The Poisson–Boltzmann stress tensor and the three force terms

Bodies with a fixed charge density ρ(r) lie in a solvent that exchanges point ions with a reservoir. SI units are used: ε(r) is the absolute permittivity, e the elementary charge and kT the thermal energy. Ion species i has valence zᵢ and number density nᵢ in the reservoir, which is neutral, Σzᵢnᵢ = 0. The potential φ is zero in the reservoir, and E = −∇φ. An accessibility function λ(r) rises from 0 inside the bodies to 1 in the solvent.

The premises are that the dielectric is linear and isotropic, that ε and λ are smooth and independent of the field and the ion densities, and that the ions interact through the mean potential alone. Define

cᵢ = nᵢ exp(−zᵢeφ/kT),  ρₘ = Σzᵢe cᵢ,  ΔP = kT Σ(cᵢ − nᵢ).  (1)

The local density of species i is λcᵢ, the mobile charge density is λρₘ, and ΔP is the excess osmotic pressure. The free energy of the model is the stationary value, with respect to φ, of

G = ∫[ρφ − ½ε|∇φ|² − λΔP(φ)] dV.  (2)

At the outer boundary either φ is prescribed or the normal field vanishes.

Problem 1. The field equation

Find the equation that makes G stationary. Show that it has at most one solution and that ΔP ≥ 0.

Solution. From (1), dΔP/dφ = −ρₘ. Varying φ and integrating by parts, with no surface term under the stated boundary conditions, gives

δG = ∫[ρ + ∇·(ε∇φ) + λρₘ] δφ dV.

The bracket must vanish, which is the Poisson–Boltzmann equation

∇·(εE) = ρ + λρₘ.  (3)

The second derivative d²ΔP/dφ² = Σzᵢ²e²cᵢ/kT is positive. Hence G is strictly concave in φ and has at most one stationary point. At φ = 0 both ΔP and its first derivative vanish, the latter by neutrality of the reservoir. Therefore ΔP ≥ 0, with equality at φ = 0 and nowhere else.

Problem 2. The three force terms

Displace the material by a small field u(r) that vanishes at the outer boundary. Let the fixed charge be conserved, and let each material point keep its values of ε and λ. Find the force density f defined by δG = −∫f·u dV.

Solution. At a fixed point of space the changes are

δρ = −∇·(ρu),  δε = −u·∇ε,  δλ = −u·∇λ.

The potential changes too, but G is stationary in φ, so that change contributes nothing in first order. What remains is

δG = ∫[φ δρ − ½E² δε − ΔP δλ] dV = ∫u·[ρ∇φ + ½E²∇ε + ΔP∇λ] dV,

where the first term has been integrated by parts. Since u is arbitrary,

f = ρE − ½E²∇ε − kT Σnᵢ[exp(−zᵢeφ/kT) − 1] ∇λ.  (4)

The first term is the force of the field on the fixed charge. The second is the dielectric boundary force, which points toward lower permittivity. The third, −ΔP∇λ, is the ionic boundary force; because ΔP ≥ 0, it points into the region from which the ions are excluded. In pure solvent, where ρ = 0, ε is uniform and λ = 1, all three vanish.

Problem 3. The stress tensor

Show that f is the divergence of a symmetric tensor, and express the force on a body as a surface integral.

Solution. Start from the Maxwell tensor Mⱼₗ = ε(EⱼEₗ − ½E²δⱼₗ). With summation over the repeated Cartesian index l,

∂ₗMⱼₗ = Eⱼ∂ₗ(εEₗ) + εEₗ∂ₗEⱼ − εEₗ∂ⱼEₗ − ½E²∂ⱼε.

The two middle terms cancel because E is a gradient. With (3),

∇·M = (ρ + λρₘ)E − ½E²∇ε.

The chain rule gives ∇ΔP = ρₘE, so that

∇(λΔP) = λρₘE + ΔP∇λ.

On subtraction the force on the mobile charge drops out, and the three terms of (4) remain:

f = ∇·S,  Sⱼₗ = ε(EⱼEₗ − ½E²δⱼₗ) − λΔP δⱼₗ.  (5)

By the divergence theorem, the force on a body is

F = ∮S·ν dA,  (6)

where the surface encloses that body and no other, lies in pure solvent and has the outward normal ν. Since ∇·S = 0 in pure solvent, the surface may be deformed there without changing F.

Problem 4. The pressure between plates

Plate 1 fills x < 0 and plate 2 fills x > L, with pure solvent of permittivity εₛ between them. They carry uniform fixed charges σ₁ and σ₂ per unit area near their faces, and the field vanishes deep inside each. The ions are excluded sharply: λ = 0 inside the plates, and it rises to 1 in layers of vanishing thickness at x = 0 and x = L. Find the disjoining pressure Π, the force per unit area counted positive for repulsion. Evaluate it at the mid-plane for equal charges, and for equal and opposite charges in a 1:1 salt.

Solution. With E now denoting the x component of the field, Sₓₓ = ½εE² − λΔP. This is zero deep inside the plates, as it is in the reservoir. In the gap dSₓₓ/dx = 0, so Sₓₓ is constant there. The force per unit area along +x is the integral of dSₓₓ/dx across a plate. It equals the gap value of Sₓₓ for plate 1 and the negative of that value for plate 2. Thus

Π = ΔP(φ(x)) − ½εₛE(x)²  (7)

at every x in the gap.

Since no ions enter the plates, (3) fixes the fields at the faces: εₛE(0) = σ₁ and εₛE(L) = −σ₂. These conditions add to the free energy of the gap terms linear in φ, so the solution in the gap is unique, as in Problem 1.

For σ₁ = σ₂, reflection in the mid-plane turns a solution in the gap into a solution. By uniqueness φ is even about that plane, E(L/2) = 0, and

Π = kT Σ[cᵢ(L/2) − nᵢ] ≥ 0.  (8)

For σ₂ = −σ₁ in a 1:1 salt, reflection combined with φ → −φ is a symmetry. Then φ(L/2) = 0, and

Π = −½εₛE(L/2)² ≤ 0.  (9)

The mid-plane stress is osmotic in the first case and electric in the second.

Problem 5. The three forces on a plate and the contact theorem

Give a plate of permittivity εₚ and charge σ the following structure. Going outward, one meets first the layer of fixed charge, then a layer in which ε changes from εₚ to εₛ, and last a layer of vanishing thickness at x = 0 in which λ rises from 0 to 1. Integrate each term of (4), counting forces toward the gap as positive.

Solution. Let D = εE. In the charged layer dD/dx = ρ, and D rises from 0 to σ. The force per unit area is

F_ρ = ∫ρE dx = ∫D dD/εₚ = σ²/(2εₚ).  (10)

In the second layer there is no charge, so D = σ and

F_ε = −½∫(σ/ε)² dε = −(σ²/2)(1/εₚ − 1/εₛ).  (11)

The field is bounded in the third layer, so φ has the single value φ(0) across it, and

F_λ = −∫ΔP dλ = −kT Σ[cᵢ(0) − nᵢ].  (12)

The three add up to −Π. The plate permittivity cancels, leaving the contact theorem

kT Σcᵢ(0) = σ²/(2εₛ) + P,  P = Π + kT Σnᵢ.  (13)

Here P is the pressure in the gap including the osmotic pressure of the reservoir. The same relation follows from (7) with E(0) = σ/εₛ, and it holds at either plate with that plate's charge. In Gaussian units, with ε the dielectric constant, replace ε by ε/4π: the dielectric term of (4) becomes −E²∇ε/8π and the charge term of (13) becomes 2πσ²/εₛ.

At fixed σ, neither F_ρ nor F_ε depends on L, so the whole distance dependence lies in F_λ. Moreover, ΔP ≥ 0 implies

Π ≥ −σ²/(2εₛ)  (14)

for each plate. The plate with the smaller magnitude of charge therefore limits the attraction.

Problem 6. Unequal opposite charges

Take a 1:1 salt with density n of each species and fixed charges σ₁ > −σ₂ > 0. Find Π(L) in parametric form, the separation L₀ at which the force vanishes, and the strongest attraction.

Solution. Introduce

κ² = 2e²n/(εₛkT),  ψ = eφ/kT,  sⱼ = eσⱼ/(εₛκkT),  p = Π/(2nkT),

with j = 1, 2, and let a prime denote d/d(κx). Equation (3) becomes ψ″ = sinh ψ, with ψ′ = −s₁ at plate 1 and ψ′ = s₂ at plate 2. Both slopes are negative. Equation (7) reads

p = cosh ψ − 1 − ½ψ′².

Use the potential ψ₂ at plate 2 as the parameter, and seek a profile that falls from a positive value ψ₁ at plate 1. Evaluating p at both faces and separating the variables gives

p = cosh ψ₂ − 1 − ½s₂²,
cosh ψ₁ = cosh ψ₂ + ½(s₁² − s₂²),
κL = ∫ dψ/√[2(cosh ψ − 1 − p)], from ψ₂ to ψ₁.  (15)

Define ψ* = 2 arsinh(|s₂|/2), so that p = cosh ψ₂ − cosh ψ*. The radicand is positive over the whole interval provided ψ₂ > −ψ*. As ψ₂ → −ψ*, p tends to zero from below and the integral diverges at ψ = 0. As ψ₂ → ∞, the interval shrinks to zero while the radicand stays at least s₂², so L → 0. The family thus covers all separations. By uniqueness each L occurs once, and L decreases monotonically with ψ₂.

The force vanishes at ψ₂ = ψ*. There ψ′ = −2 sinh(ψ/2), and the integrand of (15) has the antiderivative ln tanh(ψ/4). Hence

κL₀ = ln(γ₁/γ₂),  γⱼ = tanh[½ arsinh(|sⱼ|/2)].  (16)

For L < L₀ we have ψ₂ > ψ* and the plates repel. For L > L₀ we have |ψ₂| < ψ* and they attract, so L₀ is a stable equilibrium. In the limit of weak charges γⱼ → |sⱼ|/4, and (16) reduces to κL₀ = ln(σ₁/|σ₂|).

The pressure is lowest at ψ₂ = 0, at a separation Lₘ given by (15). There

Πₘ = −σ₂²/(2εₛ).  (17)

The bound (14) is reached, and its value is independent of σ₁ and of the salt concentration.

Problem 7. Alumina facing silica

Model an alumina plate (1) and a silica plate (2) by the assumed charges σ₁ = 0.01 C/m² and σ₂ = −0.004 C/m², held fixed at all separations. Assume relative permittivities of 10 for the alumina, 4 for the silica and 80 for the solvent. The reservoir contains 1 mol/m³ of a 1:1 salt at 298 K. For this model, find the pressure curve, the three forces on each plate at L₀ and Lₘ, and the contact concentrations at L₀.

Solution. The scales are 1/κ = 9.71 nm and 2nkT = 4.96 kPa. The reduced charges are s₁ = 5.34 and s₂ = −2.14, which give ψ* = 1.86. Evaluating (15) gives:

ψ₂ | ψ₁ | L (nm) | Π (kPa)
3 | 3.79 | 2.16 | 33.6
1.86 | 3.42 | 4.56 | 0
1 | 3.30 | 7.11 | −8.60
0 | 3.25 | 11.0 | −11.3
−1 | 3.30 | 17.1 | −8.60
−3/2 | 3.35 | 23.8 | −4.59

With γ₁ = 0.693 and γ₂ = 0.433, equation (16) puts the equilibrium at L₀ = 4.56 nm. The weak-charge formula would give the larger value 8.90 nm. The strongest attraction is Πₘ = −11.3 kPa, at Lₘ = 11.0 nm.

Solving (15) for ψ₂ at each separation gives the whole pressure curve Π(L), plotted for the fixed charges σ₁ = 0.01 C/m² and σ₂ = −0.004 C/m² in 1 mol/m³ of salt. Although their charges are opposite, the plates repel below L₀, and the pressure rises steeply as the gap closes. Beyond L₀ they attract: the curve touches the bound (14) set by the silica at Lₘ and then returns toward zero.

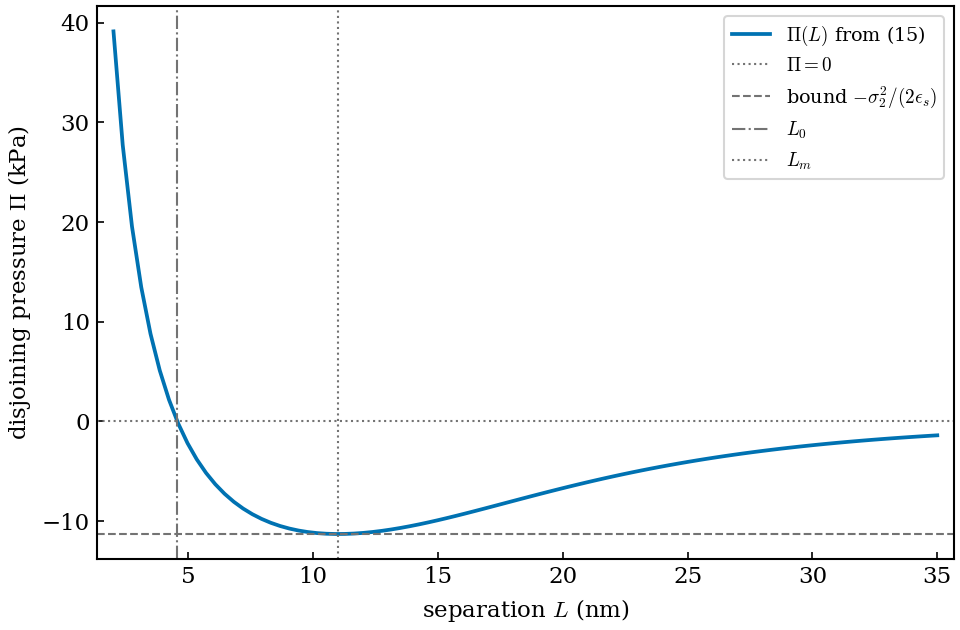

The free energy provides a check. Apart from a constant contributed by the plate interiors, (2) gives per unit area

G = (2nkT/κ)[s₁ψ₁ + s₂ψ₂ − ∫(½ψ′² + cosh ψ − 1) d(κx)],

with the integral taken across the gap. Numerical differentiation along the family (15) at ψ₂ = −1 yields −dG/dL = −8.60 kPa, in agreement with the table.

Equations (10)–(12) give the forces per unit area in kPa, positive toward the gap:

Term | Alumina | Silica
F_ρ, at any L | 564.7 | 225.9
F_ε, at any L | -494.1 | -214.6
F_λ at L₀ | -70.6 | -11.3
Sum at L₀ | 0 | 0
F_λ at Lₘ | -59.3 | 0
Sum at Lₘ | 11.3 | 11.3

The individual terms differ between the plates, but their sums are equal, so the total forces are equal and opposite. On each plate the dielectric force cancels most of the force on the fixed charge and leaves σ²/(2εₛ), directed toward the gap.

At L₀ the ions balance this remainder. By (13) with Π = 0, their total contact concentrations are 30.5 mol/m³ at the alumina and 6.56 mol/m³ at the silica. At Lₘ the potential at the silica face passes through zero, the ionic force on that plate vanishes, and the plates attract with the full remainder σ₂²/(2εₛ) = 11.3 kPa.